# Where the scatter in a magnetic turning time comes from

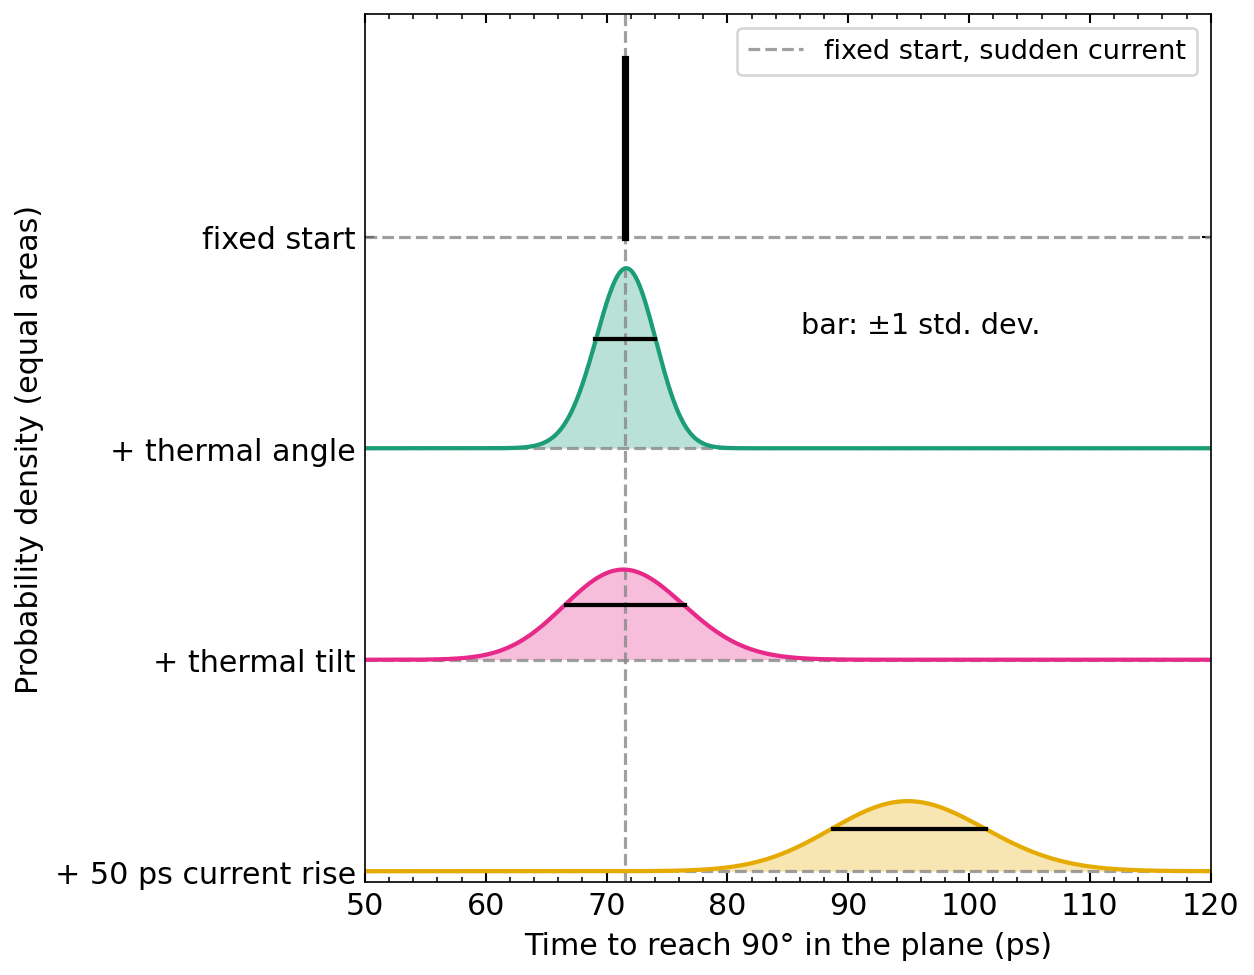

**Black spike, top row.** A magnetic layer 3 nm thick, treated as one rigid moment, lies magnetized in its own plane. A current polarized along the layer normal is switched on at time zero. Its torque tips the moment slightly out of the plane, and the layer's demagnetizing field (1 T) then makes the moment precess, which turns it within the plane. The tilt grows steadily, so the turning speeds up steadily. With an exactly known start there is one arrival time at 90°, and the spike's height carries no meaning.

**Foot of the spike, on the time axis.** This position also gives a speed. Under constant angular acceleration from rest, the final rate is twice the average: 2 × 90° divided by about 72 ps, or 2.5° per picosecond. This rate converts any error in angle at the finish into an error in time.

**Black bar in the teal hump.** Now the moment starts at a random angle in the plane, as it would at 300 K. Take half the bar's length and multiply it by 2.5° per picosecond. The result is the typical starting angle, about 6°. A head start in angle is carried along unchanged, neither growing nor shrinking on the way. The in-plane anisotropy (20 mT) is used only to set this starting scatter; the motion itself is calculated without anisotropy or damping.

**Black bar in the magenta hump.** The next ingredient is a random starting tilt out of the plane. It is tiny, typically 0.86°, because the demagnetizing field holds the moment down far more stiffly than the anisotropy holds its direction in the plane. Yet compare this bar with the teal one: the smaller disturbance has added the larger share of the scatter.

The reason is that tilt sets a turning *rate*. An initial tilt therefore produces an angle error that keeps growing:

$$\delta\psi \approx \gamma B_d\,t\,\delta\theta \approx 0.176 \times 1 \times 72 \times 0.86^\circ \approx 11^\circ .$$

Here $\delta\psi$ is the in-plane error, $\delta\theta$ the starting tilt, $B_d$ the demagnetizing field in tesla, $t$ the travel time in picoseconds and $\gamma$ the gyromagnetic ratio in rad/(ps T). At 2.5° per picosecond, 11° is worth 4.4 ps. The two starting errors are independent, so their squares add: combine 4.4 ps with half the teal bar and you recover half the magenta bar.

**Peak of the yellow hump.** The current now takes 50 ps to rise linearly instead of jumping. Once the rise is over, the tilt is nearly what a sudden current switched on at 25 ps would have produced. That suggests arrival near 25 + 72 = 97 ps. The peak sits slightly earlier, because the moment had already begun to turn while the current was still weak.

**Black bar in the yellow hump.** Merely sliding the magenta hump to the right would leave its width alone. This bar is longer, although the thermal start is the same and the current rise is identical every time. The moment arrives at almost the same turning rate as before, but the initial tilt has had about a third more time to build up its angle error, with no anisotropy to pull it back. Its share of the scatter grows from 4.4 to about 5.8 ps, while the share from the starting angle hardly changes. Adding the squares again predicts a half-bar of a little over 6 ps, which you can check against the axis.

**The three coloured humps together.** Each encloses the same area, so a wider hump must be lower. What separates the two kinds of error is how they travel: in this free motion an error in position stays fixed, while an error in rate grows for as long as the journey lasts. The extra yellow width measures that free drift, not a general price of slow current edges. In a real layer, the anisotropy that shaped the starting scatter would also hold it near its thermal size while the current was weak. The widths count only scatter present at the start; thermal kicks during the turn are not included.